Push like dipoles closer together and one expects their mutual repulsion to grow. That is true of rigid dipoles, but an adsorbate is polarizable: the field of its neighbours opposes its dipole and shrinks it. The figure shows the balance for a model hexagonal layer of identical, upright point dipoles on a perfectly screening metal, with energies measured from infinite dilution. Follow the solid blue curve past the point where the dashed one meets it.

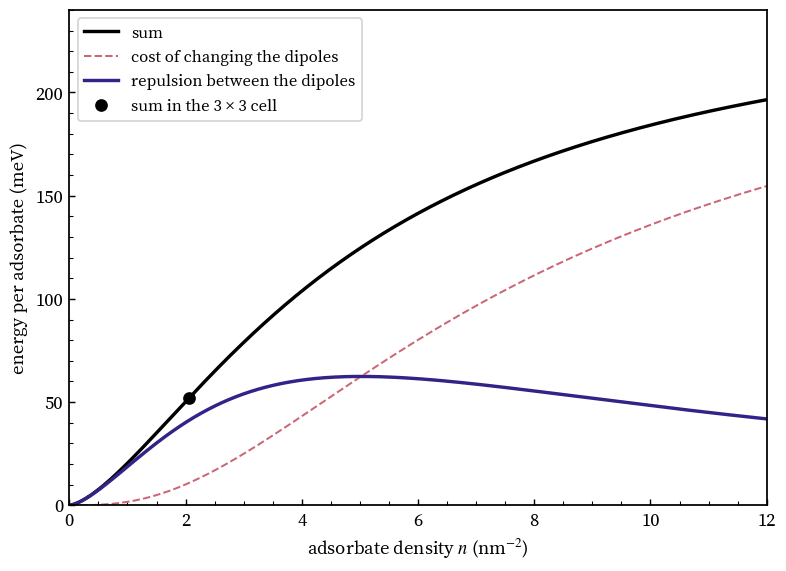

Beyond the crossing, crowding *lowers* the repulsion, although the black sum keeps rising. The crossing also sits at the top of the blue curve, and this is no accident.

Let $p_0$ be the dipole of an isolated adsorbate and $p$ its value in the layer. Changing the dipole costs $A(p_0-p)^2$, with $A$ fixed by the polarizability; the repulsion is $Bp^2$, with $B$ growing as the layer gets denser. The dipole settles where the sum is least, so $A(p_0-p)=Bp$. The repulsion can therefore be written as

$$Bp^2=A\,p\,(p_0-p).$$

This is a product of two parts of a fixed whole, the dipole kept and the dipole lost. It is largest when they are equal, at $p=p_0/2$, and there the two energies are equal too.

At any other density, the ratio of the dashed curve to the blue one is $(p_0-p)/p$. At the right edge, the readings are about 155 and 42 meV, a ratio of 3.7, so only $1/4.7$, or about a fifth, of the original dipole survives.

The sum is $A\,p_0(p_0-p)$, which can never exceed $Ap_0^2$, four times the height of the blue maximum. Read that height and you have the ceiling of the black curve, which lies above the frame. It is the price of removing the dipole altogether. In a real layer this dense, adsorbates may overlap, and the point-dipole picture is then only a guide.